The straight-line profile in Ibl's pulsating-layer limit

In pulse plating, the peak limiting current density i_pl is the largest on-time current density that the supply of metal ions can sustain in every pulse. Ibl's model gives it in closed form by drawing the concentration near the cathode as straight lines. This tutorial locates that assumption in the derivation, replaces it by the diffusion equation, and evaluates the first correction for an acid copper model bath pulsed 1 ms on and 9 ms off.

1. Premises and conventions

The cathode is flat and lies at x = 0. A diffusion layer of fixed thickness δ separates it from well-stirred solution, so the cupric ion concentration c equals the bulk value c_b at x = δ. Inside the layer the ions move by diffusion alone, with constant diffusivity D. Cathodic current density counts as positive. All of it reduces cupric ions to copper, with two electrons per ion.

The current is a rectangular pulse train: i_p during t_on, zero during t_off. The period is T = t_on + t_off and the duty cycle is γ = t_on/T. The ion flux into the cathode during a pulse is

j = i_p/(2F),

where F is the Faraday constant. The pulse train has run long enough for every period to repeat the one before.

For direct current, the steady profile is a straight line across δ. The surface concentration reaches zero at

i_L = 2F·D·c_b/δ.

For a pulse train, the limit is reached when the surface concentration touches zero at the end of each pulse.

2. Where the straight lines enter

Ibl's model divides the diffusion layer in two. Next to the cathode lies a pulsating layer of thickness δ_p < δ, whose concentration changes during the period. Beyond it lies a stationary layer, which carries the time-averaged flux γj at all times.

The assumption examined here is the shape of the profile in the pulsating layer:

• At the start of a pulse, the profile is flat at the value c_e found at x = δ_p.
• At the end of a pulse, it is a straight line from the surface value up to c_e.

The shape is used twice. The first use fixes δ_p. At the end of the pulse the slope at the cathode must be j/D, by Fick's law. If the line has this slope all the way to δ_p, the concentration missing from the flat profile forms a triangle of height jδ_p/D and base δ_p. Its area is the amount of copper ions lost per unit area of cathode:

loss = jδ_p²/(2D).

During the pulse the cathode takes j·t_on, while the stationary layer delivers γj·t_on. The loss is therefore (1 − γ)j·t_on. Equating the two expressions gives

δ_p = √(2D·t_on·(1 − γ)).

The second use fixes the current. At the limit, the surface concentration is zero at the end of the pulse. The concentration then rises by jδ_p/D across the pulsating layer and by γj(δ − δ_p)/D across the stationary one. The two rises add up to c_b:

c_b = (j/D)·[δ_p + γ(δ − δ_p)].

Inserting j = i_pl/(2F) and dividing by the direct-current relation gives

i_pl = i_L/Q_lin, with Q_lin = γ + (1 − γ)·δ_p/δ.

The number Q has a direct meaning. It is the surface depletion c_b − c(0) at the end of a pulse, divided by the depletion jδ/D that the same current would cause if it flowed without interruption. At a given i_L, a smaller Q means a higher permitted peak current.

For the comparison to come, measure diffusion over one period by

ε = √(DT)/δ.

Since t_on = γT, the linear result becomes

Q_lin = γ + K_lin·ε, with K_lin = (1 − γ)^(3/2)·√(2γ).

The first term is the average current drawn through the whole layer. The second is the extra depletion caused by drawing it in pulses. The straight-line assumption determines the coefficient K_lin.

3. Replacing the lines by the diffusion equation

Let w = c_b − c be the depletion and ξ = x/δ the scaled position. The diffusion equation and its boundary conditions are

∂w/∂t = (D/δ²)·∂²w/∂ξ²,
w = 0 at ξ = 1,
∂w/∂ξ = −p(t)·jδ/D at ξ = 0,

where p = 1 during the pulse and p = 0 during the pause. No division into two layers is made.

The functions cos(λ_k·ξ), with λ_k = (k + 1/2)π and k = 0, 1, 2, …, vanish at ξ = 1 and have zero slope at ξ = 0. The depletion is expanded in them:

w = (jδ/D)·Σ_k (2/λ_k²)·y_k(t)·cos(λ_k·ξ).

The factors 2/λ_k² are chosen so that y_k = 1 for all k gives the steady profile w = (jδ/D)(1 − ξ). This follows from

2·∫₀¹ (1 − ξ)·cos(λ_k·ξ) dξ = 2/λ_k².

To find the equation for y_k, multiply the diffusion equation by 2cos(λ_k·ξ) and integrate from 0 to 1. Two integrations by parts bring in the surface slope, and the result is

dy_k/dt = a_k·(p − y_k), with a_k = λ_k²·D/δ².

Each y_k thus behaves like the voltage on a capacitor charged and discharged through a resistor. It rises towards 1 during the pulse and falls towards 0 during the pause.

Let Y_k be its value at the end of a pulse. After the pause it has dropped to Y_k·exp(−a_k·t_off). The next pulse must restore it:

Y_k = 1 − [1 − Y_k·exp(−a_k·t_off)]·exp(−a_k·t_on).

Solving for Y_k gives

Y_k = [1 − exp(−a_k·t_on)]/[1 − exp(−a_k·T)].

This value lies between 0 and 1, so each y_k rises throughout the pulse and falls throughout the pause. At the surface all cosines equal 1, and the surface depletion is a sum of the y_k with positive weights. It therefore peaks at the end of the pulse, which confirms that the limit is set at that instant.

Under the premises of section 1, the peak limiting current density is now

i_pl = i_L/Q, with Q = Σ_k (2/λ_k²)·Y_k.

4. The first correction

The sum can be turned into the same form as the linear result. At ξ = 0 the expansion of 1 − ξ gives Σ_k 2/λ_k² = 1. Hence

Q − γ = Σ_k (2/λ_k²)·(Y_k − γ).

Set u_k = λ_k·ε. Then a_k·T = u_k² and a_k·t_on = γu_k². The sum becomes

Q − γ = 2ε²·Σ_k φ(u_k),

φ(u) = (1/u²)·{[1 − exp(−γu²)]/[1 − exp(−u²)] − γ}.

The points u_k = (k + 1/2)πε are the midpoints of intervals of width πε. For small ε, the sum multiplied by this width tends to the integral of φ. The result is

Q = γ + K·ε, with K = (2/π)·∫₀^∞ φ(u) du.

The integral converges: φ tends to γ(1 − γ)/2 at u = 0 and falls as (1 − γ)/u² at large u.

No further power of ε follows. The Euler–Maclaurin formula expresses the error of the midpoint sum through odd derivatives of φ at the two ends. Because φ is even and smooth, these vanish at u = 0, and they also vanish at infinity. The remainder is therefore smaller than every power of ε as ε tends to zero.

Dropping the straight lines thus leaves the average term γ unchanged and replaces K_lin by K. The first correction to the denominator is

Q − Q_lin = (K − K_lin)·ε.

The relative change in the peak limiting current density is

Δ = i_pl/i_pl,lin − 1 = Q_lin/Q − 1 = (K_lin − K)·ε/(γ + K·ε).

A positive Δ means that the linear formula puts the limit too low.

5. Why the triangle overstates the depletion of a short pulse

The limit of small duty cycle shows the mechanism. Substitute u = v/√γ in the integral for K:

K = (2√γ/π)·∫₀^∞ {[1 − exp(−v²)]/[1 − exp(−v²/γ)] − γ}·dv/v².

The integrand, including the factor 1/v², lies between 0 and the smaller of 1 and 1/v². The limit γ → 0 may therefore be taken under the integral, which leaves

∫₀^∞ [1 − exp(−v²)]·dv/v² = √π.

So K approaches 2√(γ/π), while K_lin approaches √(2γ). Their ratio K_lin/K tends to √(π/2) = 1.25.

The geometry behind this ratio follows from one pulse applied to uniform solution of unlimited depth. While the current flows, the depletion grows at every point. By the diffusion equation, ∂²w/∂x² = (1/D)·∂w/∂t is then positive, so the depletion profile is convex and lies above its tangent at the cathode.

The tangent has slope −j/D. With the axes it encloses a triangle of area w(0)²·D/(2j). This triangle holds less than the total loss j·t_on, since the remaining loss lies in the tail above the tangent. Hence

w(0) < j·√(2t_on/D).

The right-hand side is the surface depletion of the linear model for γ → 0. The straight line packs the whole loss into the triangle and so makes the surface depletion too large. The curved profile spreads part of the same loss further into the solution.

6. The size in the acid copper setting

The times give a duty cycle of 0.1. The remaining data are assumed parameters of a model bath: D = 6 × 10⁻¹⁰ m²/s, δ = 50 µm and c_b = 600 mol/m³. The results below belong to this model.

The direct-current limit is i_L = 139 mA/cm². The linear pulsating layer is δ_p = 1.04 µm thick, and the small parameter is ε = 0.0490.

Linear profiles:
K_lin = 0.382
Q_lin = 0.1187
i_pl,lin = 1170 mA/cm²

Diffusion equation, first correction included:
K = 0.271
Q = 0.1133
i_pl = 1227 mA/cm²

The correction raises the peak limit by Δ = 4.80 %, or 56.2 mA/cm². The direct sum over k in section 3 gives Q = 0.1133, in agreement with the integral.

The coefficient of the pulsating term changes much more than the current does: K_lin exceeds K by 41.0 %. The current changes less because the average term γ, which is the same in both results, makes up most of the denominator.

The correction can also be read as a concentration. Suppose the bath runs at the peak current density i_pl,lin. The linear model then predicts an empty surface at the end of each pulse. The diffusion equation leaves

c(0)/c_b = 1 − Q/Q_lin = 0.0458,

which is 27.5 mol/m³. Within the model, this is the reserve hidden by the straight line.

7. How the correction changes with the process settings

Layer thickness. At fixed duty cycle, K and K_lin are fixed numbers. The derivative of Δ with respect to ε is (K_lin − K)·γ/(γ + K·ε)², which is positive when K_lin > K. A thinner diffusion layer raises ε and therefore enlarges the correction. With δ reduced to 20 µm and the other data unchanged, Δ becomes 10.2 %.

Pulse period. Shortening t_on and t_off by a factor of 4 keeps γ and halves ε. At the original δ, the correction then falls to 2.55 %.

Duty cycle. The following values keep the original period, D and δ:

γ = 0.1: K_lin = 0.382, K = 0.271, Δ = 4.80 %
γ = 0.3: K_lin = 0.454, K = 0.340, Δ = 1.76 %
γ = 0.5: K_lin = 0.354, K = 0.303, Δ = 0.478 %
γ = 0.7: K_lin = 0.194, K = 0.211, Δ = −0.114 %

The sign changes between the last two rows. Both coefficients vary continuously with γ, so they are equal at some duty cycle between 0.5 and 0.7. There the first correction vanishes. At γ = 0.7 the linear formula places the limit slightly too high. It is therefore not a safe lower bound for every duty cycle.

The straight-line coefficient K_lin lies above K at small duty cycles and below it at large ones, with the crossing between γ = 0.5 and γ = 0.7. The figure plots both coefficients against γ, the only quantity on which they depend, so the curves hold for any period, diffusivity and layer thickness.

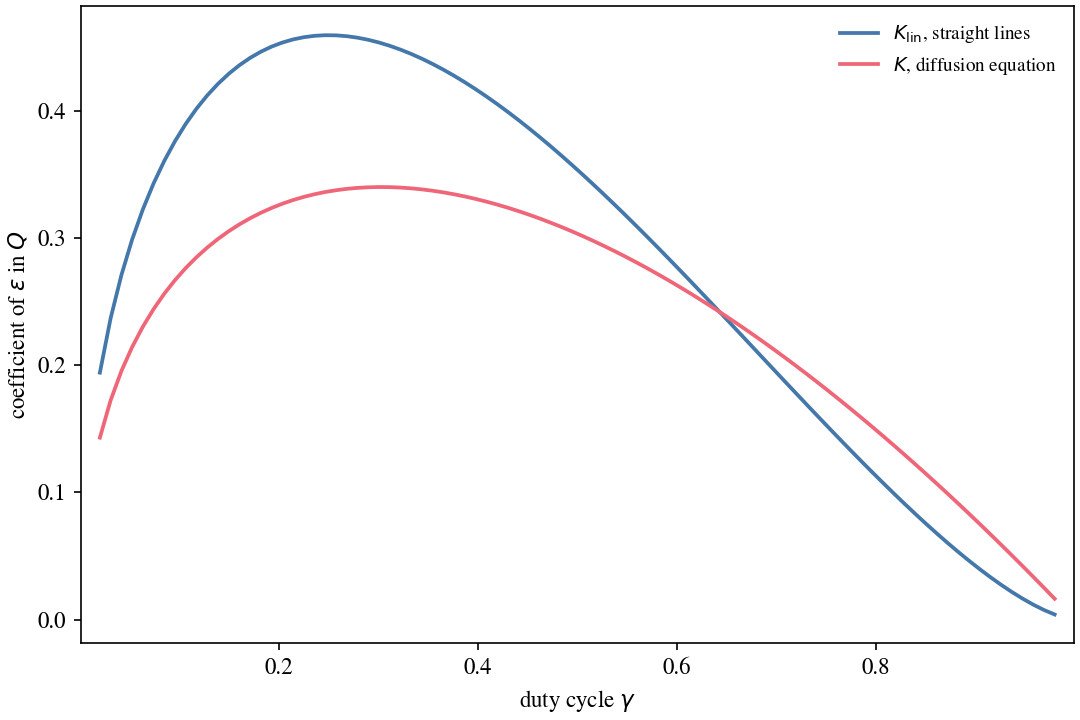

8. Using the corrected formula

The calculation for a given pulse train has four steps:

1. Find γ = t_on/T and ε = √(DT)/δ.
2. Evaluate K(γ) from the integral in section 4. It depends on the duty cycle alone and can be reused for other periods and layer thicknesses.
3. Compute i_pl = i_L/(γ + K·ε).
4. If ε is not small, replace γ + K·ε by the sum Q of section 3, which holds for any ε under the stated premises.

For numerical work, the sum can be written as

Q = 1 − Σ_k (2/λ_k²)·[exp(−a_k·t_on) − exp(−a_k·T)]/[1 − exp(−a_k·T)].

This form follows from Σ_k 2/λ_k² = 1. Its terms fall off exponentially once a_k·t_on exceeds 1, so a finite number of them suffices for any chosen accuracy.

For the 1 ms on and 9 ms off model bath, the corrected limit is 8.83 times i_L, against 8.42 times i_L from the straight-line profile.